# Optimum number of steps in stepwise capacitor charging

## Result

A capacitance $C$ is charged from $0$ to $V$ in $N$ equal, settled steps within a total time $T$. With the gate-drive energy included, the energy dissipated per charging is

$$E(N)=\frac{CV^2}{2N}+\frac{g\,m\,C\,N^2}{T},$$

and, for continuous $N$, it is smallest at

$$N_*=\left(\frac{V^2T}{4mg}\right)^{1/3}.$$

For the model data below, two steps dissipate less than one or three.

## Premises and symbols

- The line is a single capacitance $C$. The levels are ideal voltage sources.
- One switch per level. Switch $k$ conducts during step $k$ alone, with constant on-resistance $R_k$.
- $E_g$ is the energy its driver dissipates in one on–off cycle of the gate. Widening a switch raises $E_g$ and lowers $R$ in proportion, so $g=E_gR$ is fixed. All switches share the same $g$. Its unit is J Ω = V² s.
- Step $k$ lasts $t_k=mR_kC$, and $\sum_k t_k=T$.
- "Settled" means that the residual $e^{-m}$ is set to zero. A later section restores it.
- The ledger covers one charging. Discharging is treated in Problem 2.

Model data: $C$ = 1 nF, $V$ = 10 V, $T$ = 5 µs. Assumed parameters: $m$ = 5 and $g$ = 3.125 V² µs. This $g$ is chosen to put $N_*$ on a whole number. The energies below are therefore those of the model line.

## One step

Let the source lie a voltage $d$ above the capacitor when the switch closes. The current is $(d/R)e^{-t/RC}$, so the switch dissipates

$$\int_0^\infty \frac{d^2}{R}\,e^{-2t/RC}\,dt=\frac{Cd^2}{2}.$$

$R$ cancels: a settled step has a loss set by its height. The resistance enters through the time limit and the gate energy.

For $N=1$: $d=V$ and $R=T/(mC)$, hence

$$E(1)=\frac{CV^2}{2}+\frac{gmC}{T}.$$

## Two steps, solved in closed form

Put the intermediate level at $xV$. Give the first step the time $sT$ and the second $(1-s)T$, with $0<s<1$.

**Resistive loss.** The step heights are $xV$ and $(1-x)V$:

$$\frac{CV^2}{2}\left[x^2+(1-x)^2\right]=\frac{CV^2}{2}\left[\frac12+2\left(x-\frac12\right)^2\right].$$

The minimum is at $x=1/2$, with value $CV^2/4$.

**Gate energy.** From $R_k=t_k/(mC)$, each gate costs $g/R_k=gmC/t_k$:

$$\frac{gmC}{T}\left[\frac1s+\frac1{1-s}\right]=\frac{gmC}{T}\,\frac{1}{\frac14-\left(s-\frac12\right)^2}.$$

The minimum is at $s=1/2$, with value $4gmC/T$.

Equal heights and equal times thus follow from minimisation, and

$$E(2)=\frac{CV^2}{4}+\frac{4gmC}{T}.$$

The factor 4 has two sources: there are two gates, and each switch must have half the resistance because its step has half the time.

## Numbers

With equal steps, $R=T/(NmC)$.

| $N$ | $R$ (Ω) | resistive loss (nJ) | gate energy (nJ) | total (nJ) |
|---|---|---|---|---|
| 1 | 1000 | 50 | 3.12 | 53.1 |
| 2 | 500 | 25 | 12.5 | 37.5 |
| 3 | 333 | 16.7 | 28.1 | 44.8 |

The row $N=3$ uses the general formula derived next. Two steps have the lowest total of the three. Going from one step to two saves more resistive loss than it adds in gate energy; going from two to three does the reverse.

## General $N$

Let the heights be $d_k$ with $\sum_k d_k=V$. The Cauchy–Schwarz inequality gives

$$\sum_{k=1}^N d_k^2\ge\frac{V^2}{N},\qquad \sum_{k=1}^N\frac1{t_k}\ge\frac{N^2}{T},$$

with equality for equal heights and equal times. Multiplying the first by $C/2$ and the second by $gmC$ yields the two terms of $E(N)$.

**Check by source energy.** Level $k$ delivers the charge $CV/N$ at the voltage $kV/N$. The sources deliver

$$\sum_{k=1}^N\frac{CV}{N}\,\frac{kV}{N}=\frac{CV^2}{2}\left(1+\frac1N\right).$$

Subtracting the stored energy $CV^2/2$ leaves $CV^2/(2N)$, as before.

**Minimum.** Treat $N$ as continuous:

$$\frac{dE}{dN}=-\frac{CV^2}{2N^2}+\frac{2gmCN}{T}=\frac{2gmC}{TN^2}\left(N^3-\frac{V^2T}{4mg}\right).$$

The derivative is negative below $N_*$ and positive above it, so $N_*$ is the minimum for $N>0$.

**Energy at the minimum.** Setting the derivative to zero gives $gmCN_*^2/T=CV^2/(4N_*)$. The gate energy is half the resistive loss, and

$$E(N_*)=\frac{3CV^2}{4N_*}.$$

## Comparison with the two-step model

The data give $N_*^3$ = 8 and $N_*$ = 2. The continuous minimum coincides with the two-step circuit.

The total energy has its minimum at $N_*$ = 2, to the left of the crossing where the gate energy overtakes the resistive loss. The curves show both terms and their sum for settled steps and continuous $N$, with $C$ = 1 nF, $V$ = 10 V, $T$ = 5 µs, $m$ = 5 and $g$ = 3.125 V² µs held fixed; the points are the totals for one, two and three steps.

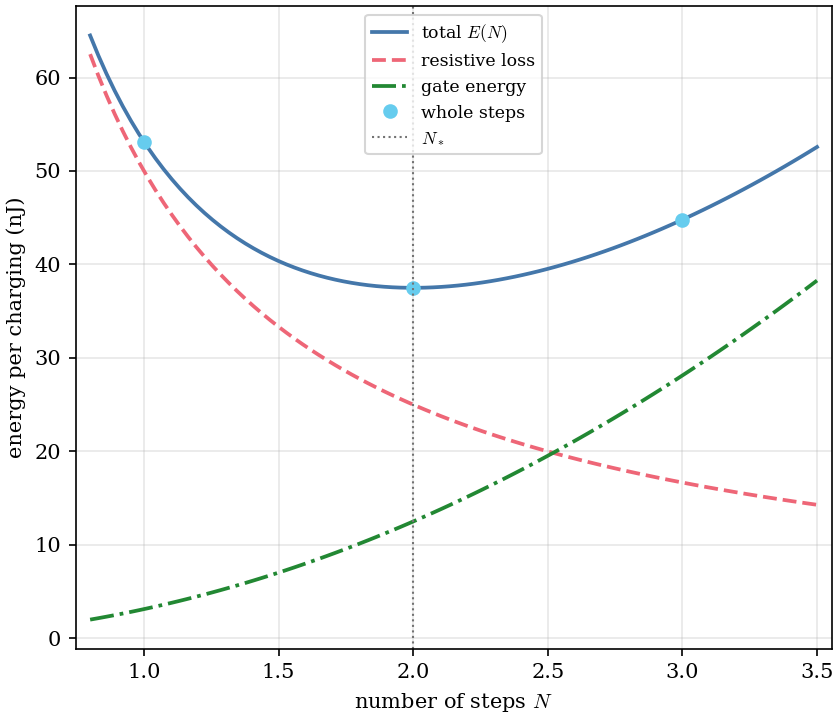

- Energy from $3CV^2/(4N_*)$: 37.5 nJ. Energy from the two-step solution: 37.5 nJ.
- Gate energy divided by resistive loss in the two-step row: 0.500, the general ratio of one half.

## Whole-number rule

When $N_*$ is not a whole number, compare neighbours:

$$E(N)-E(N+1)=\frac{CV^2}{2N(N+1)}-\frac{gmC}{T}(2N+1).$$

The extra step pays when this is positive, that is, when

$$N_*^3>\frac{N(N+1)(2N+1)}{2}.$$

The right side grows with $N$. The best whole number is therefore the first $N$ for which the inequality fails; at equality, $N$ and $N+1$ tie.

- $N=1$: the threshold is 3.
- $N=2$: the threshold is 15.

Two steps are the unique optimum for $3<N_*^3<15$. At the given $V$ and $T$ and the assumed $m$, this means $g$ between 1.67 and 8.33 V² µs. The assumed $g$ lies inside this interval.

The threshold can also be written as

$$\frac{N(N+1)(2N+1)}{2}=\left(N+\frac12\right)^3-\frac14\left(N+\frac12\right).$$

It lies below $(N+1/2)^3$. Rounding $N_*$ to the nearest whole number can therefore miss the optimum when $N_*$ is just below a half-integer. Problem 1 gives such a case.

## Finite settling in the two-step model

Now keep $\delta=e^{-m}$. The sources stay at $V/2$ and $V$, and each step ends after $m$ time constants.

1. The first step starts with the difference $d_1=V/2$ and ends with $\delta V/2$ left over.
2. The second starts with $d_2=V/2+\delta V/2=(1+\delta)V/2$.
3. A step cut off after $m$ time constants dissipates $\tfrac12Cd^2(1-\delta^2)$.

Adding the two steps,

$$E_{\rm res}=\frac{CV^2}{8}(1-\delta^2)\left[1+(1+\delta)^2\right].$$

For $\delta\to0$ this returns $CV^2/4$. The final voltage falls short of $V$ by

$$\delta d_2=\frac{\delta(1+\delta)}{2}V.$$

At the assumed $m$:

- $\delta$ = 0.00674.
- The resistive loss is 25.2 nJ, which is 0.671 % above the settled value.
- The final shortfall is 33.9 mV.

The same recursion, $d_k=V/N+\delta d_{k-1}$ with $d_0=0$, gives these totals with gate energy:

| $N$ | total with finite settling (nJ) |
|---|---|
| 1 | 53.1 |
| 2 | 37.7 |
| 3 | 44.9 |

Two steps remain the best of these three. For $N\ge4$ the gate energy is at least $16gmC/T$ = 50 nJ, which already exceeds the two-step total. At this $m$, the whole-number optimum therefore survives finite settling.

## Scaling

Inserting $N_*$ into the minimum energy gives

$$E(N_*)=\frac34\,CV^2\left(\frac{4mg}{V^2T}\right)^{1/3}.$$

- At fixed $V$, $m$ and $g$, eight times the time doubles $N_*$ and halves the minimum energy.
- $C$ cancels from $N_*$: both energy terms are proportional to it.
- At fixed $T$, $m$ and $g$, the minimum energy varies as $V^{4/3}$, because $N_*$ grows as $V^{2/3}$.

These are statements about continuous $N$.

## Problems

**1. Rounding.** Keep all data but allow $T$ = 9.5 µs. Find the best whole number of steps.

*Solution.* $N_*^3$ = 15.2 and $N_*$ = 2.48. Rounding to the nearest whole number gives 2. But $N_*^3$ exceeds the threshold 15, so a third step pays. The next threshold, for $N=3$, is 42 and is not reached. Direct evaluation gives $E(2)$ = 31.58 nJ and $E(3)$ = 31.47 nJ. The best number is 3.

**2. Full cycle.** After charging, the line is discharged in $N$ equal settled steps through the levels $(N-1)V/N,\dots,0$, again within $T$. The level $0$ has its own switch with the same $g$. How does $N_*$ change?

*Solution.* Each downward step has height $V/N$ and dissipates $CV^2/(2N^2)$. The $N$ steps dissipate $CV^2/(2N)$ and need $N$ gate cycles at the same resistance. Both terms of $E(N)$ double, so $N_*$ is unchanged. The source ledger agrees: discharging returns $CV^2(N-1)/(2N)$ to the levels, charging took $CV^2(N+1)/(2N)$, and the difference is $CV^2/N$.